\section*{Mean-field Mott lobes of the quantum phase model}

In an array of small superconducting islands the charging energy is lowest when each island holds a definite number of Cooper pairs, and the Josephson energy is lowest when the islands share a definite phase. Number and phase are conjugate, so the two terms compete. We derive the zero-temperature boundary between the two kinds of ground state in the mean-field approximation.

\subsection*{Model and conventions}

The premises are the following.
\begin{enumerate}
\item Identical islands occupy a connected periodic lattice in which each has $z$ nearest neighbours. Island $i$ is described by its phase $\phi_i$ and its number $n_i$ of excess Cooper pairs. There are no quasiparticles, no dissipation and no magnetic field, and $T=0$.
\item The capacitance matrix is diagonal (self-charging). Each island has a total capacitance $C$, which includes a capacitance $C_g$ to a gate at voltage $V_g$. With $e>0$ the elementary charge, the charging energy is $(-2en_i+C_gV_g)^2/2C=4E_C(n_i-n_g)^2$, where $E_C=e^2/2C$ and the offset $n_g=C_gV_g/2e$ is the same on all islands.
\item Neighbours are joined by junctions with a sinusoidal current--phase relation and critical current $I_c$, so that $E_J=\hbar I_c/2e>0$.
\item The array can exchange pairs with a reservoir, so the energy is minimised without a constraint on $\sum_i n_i$.
\end{enumerate}
The Hamiltonian is
\begin{equation}
H=4E_C\sum_i (n_i-n_g)^2-E_J\sum_{\langle ij\rangle}\cos(\phi_i-\phi_j),
\label{eq:H}
\end{equation}
where each bond $\langle ij\rangle$ is counted once. Wave functions are $2\pi$-periodic in each phase, and $n_i=-i\,\partial/\partial\phi_i$. The charge states $\langle\phi|n\rangle=\mathrm{e}^{in\phi}/\sqrt{2\pi}$ therefore have integer $n$, and
\begin{equation}
\mathrm{e}^{\pm i\phi}|n\rangle=|n\pm1\rangle,\qquad
\langle n\pm1|\cos\phi|n\rangle=\tfrac12 .
\label{eq:ladder}
\end{equation}

The unitary operator $W=\exp(i\sum_i\phi_i)$ adds one pair to every island. It obeys $W^\dagger n_iW=n_i+1$ and commutes with the Josephson term, so $W^\dagger H(n_g)W=H(n_g-1)$. The reflection $\phi_i\to-\phi_i$ reverses every $n_i$ and turns $H(n_g)$ into $H(-n_g)$. The phase diagram is thus even in $n_g$ and periodic with period 1, and it suffices to treat $|n_g|\le\frac12$. Both operations act island by island, so they remain symmetries of the approximation introduced next.

\subsection*{Decoupling}

The mean-field approximation consists in minimising $\langle H\rangle$ over normalised product states $\bigotimes_i|u_i\rangle$. All statements below about ground states and phases refer to this minimum. Define the order parameter
\begin{equation}
\psi_i=\langle u_i|\mathrm{e}^{i\phi}|u_i\rangle .
\end{equation}
In a product state the expectation value on a bond factorises:
\begin{equation}
\langle\cos(\phi_i-\phi_j)\rangle=\mathrm{Re}\,(\psi_i\psi_j^*)
=\tfrac12\left(|\psi_i|^2+|\psi_j|^2-|\psi_i-\psi_j|^2\right).
\end{equation}
Each island belongs to $z$ bonds, and summing over the bonds gives
\begin{equation}
\langle H\rangle=\sum_i w[u_i]+\frac{E_J}{2}\sum_{\langle ij\rangle}|\psi_i-\psi_j|^2,
\end{equation}
with the single-island functional
\begin{equation}
w[u]=4E_C\langle u|(n-n_g)^2|u\rangle-\frac{zE_J}{2}|\psi|^2 .
\label{eq:w}
\end{equation}
The bond term is non-negative and vanishes when all islands are in the same state. The minimum is therefore reached by placing every island in one state that minimises $w$, and $w$ is then the energy per island. If this state has $\psi\neq0$, the correlation $\langle\mathrm{e}^{i(\phi_i-\phi_j)}\rangle=|\psi|^2$ persists at any distance, and we call the array superconducting. If it is a charge state, with $\psi=0$ and vanishing compressibility $\kappa=\partial\langle n\rangle/\partial n_g$, we call the array a Mott insulator.

A rotation $\mathrm{e}^{-i\theta n}$ multiplies $\psi$ by $\mathrm{e}^{i\theta}$ and leaves $w$ unchanged. We may thus take $\psi$ real and non-negative, $\psi=\langle\cos\phi\rangle$. Completing the square in a real variable $\lambda$ shows that
\begin{equation}
-\frac{zE_J}{2}\psi^2=\min_\lambda\left[\frac{\lambda^2}{2zE_J}-\lambda\psi\right],
\end{equation}
with the minimum at $\lambda=zE_J\psi$. Insert this in Eq.~\eqref{eq:w} and minimise over $u$ first. By the Rayleigh--Ritz principle that step yields the lowest eigenvalue $E(\lambda)$ of
\begin{equation}
H_\lambda=4E_C(n-n_g)^2-\lambda\cos\phi ,
\label{eq:Hmf}
\end{equation}
so that
\begin{equation}
\min_u w=\min_\lambda f(\lambda),\qquad f(\lambda)=E(\lambda)+\frac{\lambda^2}{2zE_J}.
\label{eq:f}
\end{equation}
The minimum exists because $f$ is continuous and $E(\lambda)\ge-|\lambda|$, which makes $f$ grow without bound at large $|\lambda|$. The Hellmann--Feynman theorem gives $\langle\cos\phi\rangle=-E'(\lambda)$, and $f'(\lambda)=0$ becomes the self-consistency condition
\begin{equation}
\lambda=zE_J\psi,\qquad \psi=-E'(\lambda).
\label{eq:sc}
\end{equation}
Each island thus moves in the field $\lambda$ of its $z$ neighbours. Equations~\eqref{eq:Hmf} and \eqref{eq:f} amount to the decoupling $\cos(\phi_i-\phi_j)\to\psi\cos\phi_i+\psi\cos\phi_j-\psi^2$ on every bond.

\subsection*{Response of one island}

Let $|n_g|<\frac12$. At $\lambda=0$ the ground state is $|0\rangle$, with energy $w_0=4E_Cn_g^2$. The state $|n\rangle$ lies above it by
\begin{equation}
\varepsilon_n=4E_C\,n(n-2n_g).
\label{eq:eps}
\end{equation}
The costs of adding and of removing one pair are
\begin{equation}
\Delta_\pm=\varepsilon_{\pm1}=4E_C(1\mp2n_g)>0 ,
\label{eq:Delta}
\end{equation}
and those for two pairs are $\varepsilon_{\pm2}=16E_C(1\mp n_g)$. The ground state is non-degenerate and $\cos\phi$ is bounded, so $E(\lambda)$ has a convergent power series at small $\lambda$. The series is even, because the shift $\phi\to\phi+\pi$ reverses the sign of $\lambda$ without changing the spectrum.

Write the eigenvector as $\sum_n a_n|n\rangle$ with $a_0=1$, and put $\delta=E-w_0$. By Eq.~\eqref{eq:ladder} the eigenvalue equation is
\begin{equation}
(\varepsilon_n-\delta)\,a_n=\frac{\lambda}{2}\,(a_{n-1}+a_{n+1}).
\end{equation}
Reaching $|n\rangle$ from $|0\rangle$ takes $|n|$ steps, so $a_n=O(\lambda^{|n|})$. The equations for $n=\pm2$ give $a_{\pm2}=\lambda a_{\pm1}/2\varepsilon_{\pm2}+O(\lambda^4)$. Those for $n=\pm1$ then give
\begin{equation}
a_{\pm1}=\frac{\lambda/2}{\Delta_\pm-\delta-\lambda^2/4\varepsilon_{\pm2}}+O(\lambda^5).
\label{eq:a1}
\end{equation}
The equation for $n=0$ reads $\delta=-\frac{\lambda}{2}(a_1+a_{-1})$. Inserting Eq.~\eqref{eq:a1} and expanding the denominators, we find
\begin{equation}
\delta=-\frac{\lambda^2}{4}\sum_\pm\left[\frac{1}{\Delta_\pm}
+\frac{\delta+\lambda^2/4\varepsilon_{\pm2}}{\Delta_\pm^2}\right]+O(\lambda^6).
\label{eq:delta}
\end{equation}
To second order $\delta=-\frac12\chi\lambda^2$, with the susceptibility
\begin{equation}
\chi=\frac12\left(\frac1{\Delta_+}+\frac1{\Delta_-}\right)=\frac{1}{4E_C(1-4n_g^2)} .
\label{eq:chi}
\end{equation}
Putting this value of $\delta$ back into the right side of Eq.~\eqref{eq:delta} gives the fourth-order term $(\lambda^4/16)\sum_\pm(2\chi-1/\varepsilon_{\pm2})/\Delta_\pm^2$. Its two sums are
\begin{equation}
\sum_\pm\frac{2\chi}{\Delta_\pm^2}=4(1+4n_g^2)\,\chi^3,\qquad
\sum_\pm\frac{1}{\varepsilon_{\pm2}\Delta_\pm^2}=\frac{(1+8n_g^2)(1-4n_g^2)}{2(1-n_g^2)}\,\chi^3 .
\end{equation}
Their difference is $(7+20n_g^2)\chi^3/[2(1-n_g^2)]$, and therefore
\begin{equation}
E(\lambda)=w_0-\frac{\chi}{2}\lambda^2+\frac{b\chi^3}{4}\lambda^4+O(\lambda^6),\qquad
b=\frac{7+20n_g^2}{8(1-n_g^2)}>0 .
\label{eq:E}
\end{equation}

\subsection*{The phase boundary}

Introduce the dimensionless coupling
\begin{equation}
g=zE_J\chi=\frac{zE_J}{4E_C(1-4n_g^2)} .
\label{eq:g}
\end{equation}
Equations~\eqref{eq:f} and \eqref{eq:E} combine into the Landau expansion
\begin{equation}
f(\lambda)=w_0+\frac{1-g}{2zE_J}\,\lambda^2+\frac{b\chi^3}{4}\,\lambda^4+O(\lambda^6).
\label{eq:landau}
\end{equation}
For $g>1$ a small $\lambda$ lowers $f$ below $w_0$. By Eq.~\eqref{eq:w} any state with $\psi=0$ has $w\ge w_0$, so the minimising state has $\psi\ne0$ and the array is superconducting. For $g<1$ the point $\lambda=0$ is a local minimum. To identify $g=1$ as the boundary we must also exclude a deeper minimum at finite $\psi$, which the following bound does.

Take any normalised state $|u\rangle=\sum_nc_n|n\rangle$ of finite charging energy, and define
\begin{equation}
p_n=|c_n|^2,\qquad P=1-p_0,\qquad M_\pm=\sum_{n\ge1}n\,p_{\pm n},\qquad K=\sum_n\varepsilon_np_n .
\end{equation}
Here $P$ is the weight outside $|0\rangle$ and $K$ is the excess charging energy, so that $w-w_0=K-\frac12zE_J|\psi|^2$. Equation~\eqref{eq:eps} implies $\varepsilon_{\pm n}\ge n\Delta_\pm$ for $n\ge1$, whence
\begin{equation}
K\ge\Delta_+M_++\Delta_-M_- .
\label{eq:K}
\end{equation}
The order parameter is $\psi=\sum_nc_{n+1}^*c_n$. Splitting this sum at $n=0$ gives $|\psi|\le S_++S_-$, where $S_\pm=\sum_{n\ge1}\sqrt{p_{\pm n}\,p_{\pm(n-1)}}$. The Cauchy--Schwarz inequality, with weights $n$ and $1/n$, yields
\begin{equation}
S_\pm^2\le M_\pm\sum_{n\ge1}\frac{p_{\pm(n-1)}}{n}\le M_\pm\left(p_0+\frac P2\right)=M_\pm\left(1-\frac P2\right).
\end{equation}
A second use of the same inequality, together with Eqs.~\eqref{eq:chi} and \eqref{eq:K}, gives
\begin{equation}
\left(\sqrt{M_+}+\sqrt{M_-}\right)^2\le\left(\frac1{\Delta_+}+\frac1{\Delta_-}\right)(\Delta_+M_++\Delta_-M_-)\le2\chi K .
\end{equation}
Hence $|\psi|^2\le2\chi K(1-P/2)$, and
\begin{equation}
w-w_0\ge K\left[1-g\left(1-\frac P2\right)\right].
\label{eq:bound}
\end{equation}

For $g\le1$ every state with $P>0$ has both $K>0$ and a positive bracket. The charge state $|0\rangle$ is then the unique minimum. It does not change with $n_g$, so $\kappa=0$ for $g<1$ and the array is a Mott insulator. The boundary is therefore $g=1$, that is,
\begin{equation}
\boxed{\,zE_J=4E_C\,(1-4n_g^2),\qquad |n_g|<\tfrac12\, .}
\label{eq:boundary}
\end{equation}

For $g>1$ the minimising state has $w<w_0$, so the bracket in Eq.~\eqref{eq:bound} is negative and $P<2(1-1/g)$. The Cauchy--Schwarz inequality without weights gives $S_\pm^2\le P$, and thus $|\psi|\le2\sqrt P$. The order parameter consequently tends to zero as $g\to1^+$: the transition is continuous.

\subsection*{The lobes and their surroundings}

By periodicity, the insulator with $m$ pairs on each island occupies the region
\begin{equation}
|n_g-m|<n_g^{c},\qquad n_g^{c}=\frac12\sqrt{1-\frac{zE_J}{4E_C}} .
\label{eq:lobe}
\end{equation}
In the plane of $n_g$ and $zE_J/4E_C$ these regions are parabolic lobes, one for each integer $m$. The tip of each lies at $n_g=m$ and $zE_J=4E_C$; at larger $E_J$ the array is superconducting for every offset.

As $n_g\to\frac12$ the cost $\Delta_+$ vanishes, $\chi$ diverges, and the critical $E_J$ falls to zero. The point $n_g=\frac12$ was excluded from the expansion, since $|0\rangle$ and $|1\rangle$ are degenerate there. It can be treated directly. The state $(|0\rangle+|1\rangle)/\sqrt2$ has the lowest possible charging energy, $E_C$, and has $\psi=\frac12$, so that
\begin{equation}
w=E_C-\frac{zE_J}{8}.
\end{equation}
Every state with $\psi=0$ has $w\ge E_C$. At half-integer $n_g$ the array is therefore superconducting for any $E_J>0$. The lobes close at these offsets, and neighbouring lobes touch at $E_J=0$.

Because the transition is continuous, the series \eqref{eq:E} applies just outside a lobe. Return to the lobe $m=0$. Equation~\eqref{eq:sc} gives $\psi=\chi\lambda-b\chi^3\lambda^3+O(\lambda^5)$, or $\psi=g\psi-bg^3\psi^3+O(\psi^5)$. At fixed $|n_g|<\frac12$ the non-zero solution is
\begin{equation}
\psi^2=\frac{g-1}{b}+O\!\left((g-1)^2\right).
\label{eq:psi}
\end{equation}
The mean charge follows from $a_{\pm1}=\lambda/2\Delta_\pm+O(\lambda^3)$ and the identity $\Delta_+^{-2}-\Delta_-^{-2}=8n_g\chi^2$:
\begin{equation}
\langle n\rangle=a_1^2-a_{-1}^2+O(\lambda^4)=2n_g\psi^2+O(\psi^4).
\label{eq:n}
\end{equation}
At fixed $E_J$ and $E_C$, Eq.~\eqref{eq:g} gives $\partial g/\partial n_g=8n_gg/(1-4n_g^2)$. Differentiating Eq.~\eqref{eq:n} and letting $g\to1^+$, we find that on crossing the side of the lobe the compressibility jumps from zero to
\begin{equation}
\kappa_c=\frac{16\,n_g^2}{b\,(1-4n_g^2)},
\label{eq:kappa}
\end{equation}
evaluated at $n_g=\pm n_g^c$. The jump vanishes at the tip.

\subsection*{Illustration: Al islands on a gated InAs electron gas}

Consider a model of a square array ($z=4$) of Al islands coupled through an InAs two-dimensional electron gas, and assume that it obeys the four premises above. One gate acts on the electron gas between the islands and sets $I_c$; a second sets $n_g$. The two controls are taken to be independent. The assumed parameters are a total island capacitance $C$ of 2 fF, a gate capacitance $C_g$ of 0.1 fF and a working critical current $I_c$ of 12 nA. The numbers that follow are mean-field results for this model.

The charging energy $E_C$ is 0.0401 meV. By Eq.~\eqref{eq:boundary} the tips of the lobes lie at the critical current
\begin{equation}
I_c^{*}=\frac{2e}{\hbar}\,\frac{4E_C}{z}=\frac{4e^3}{z\hbar C},
\end{equation}
which is 19.5 nA. At the working point $E_J$ is 0.0246 meV and $zE_J/4E_C=0.615$. This ratio is less than 1, so a sweep of $V_g$ cuts through the lobes, and Eq.~\eqref{eq:lobe} gives their half-width as $n_g^c=0.310$.

The pattern repeats in $V_g$ with the period $2e/C_g$, or 3.20 mV. Each period contains an insulating window of width $4en_g^c/C_g$, or 1.99 mV, centred on an integer offset, and a superconducting window of 1.22 mV centred on a half-integer offset. At the edge of an insulating window the compressibility jumps from zero to $\kappa_c=2.03$.

At the offset $n_g=0.32$ the array lies outside the lobe $m=0$, with $g=1.042$ and $b=1.26$. To leading order in $g-1$, Eqs.~\eqref{eq:psi} and \eqref{eq:n} give $\psi=0.18$ and $\langle n\rangle=0.022$. Lowering the critical current at this offset below $I_c^{*}(1-4n_g^2)$, which is 11.5 nA, returns the array to the Mott insulator.

The offset $n_g$ runs through one period in the plot of the boundary $zE_J/4E_C=1-4n_g^2$, which encloses the lobe $m=0$ and falls to zero at $n_g=\pm\frac12$, where the neighbouring lobes begin. The array is a Mott insulator below the curve and superconducting above it. The horizontal line is the working point $zE_J/4E_C=0.615$, which crosses the boundary at $\pm n_g^c$; the vertical line marks the edge $n_g^c=0.310$.

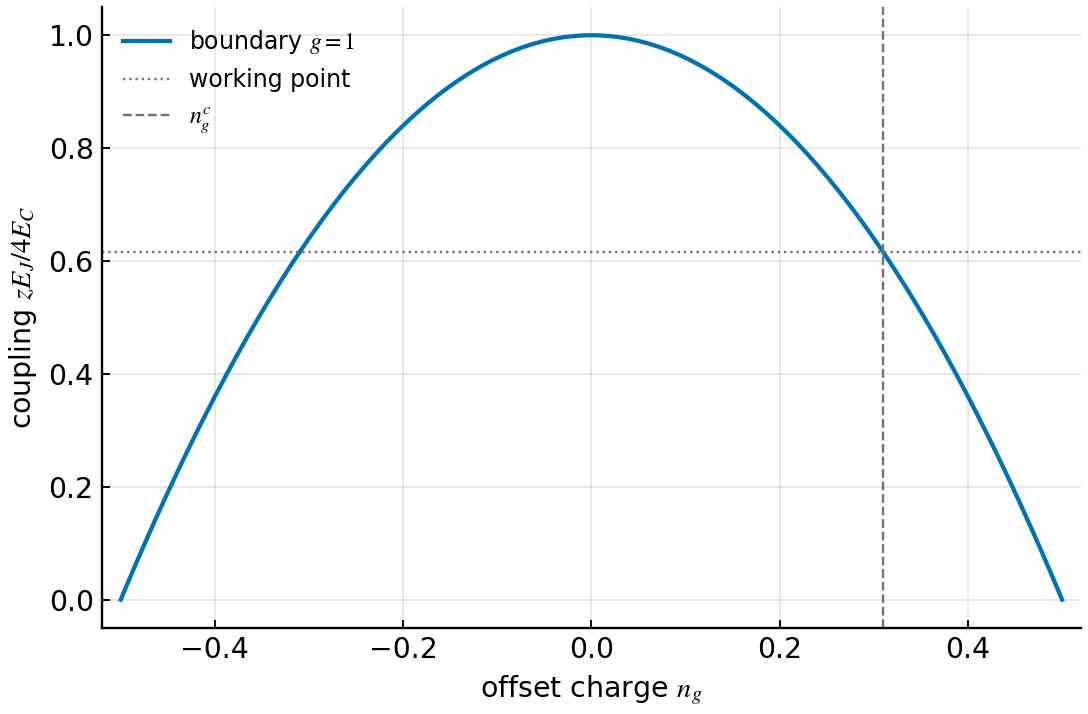

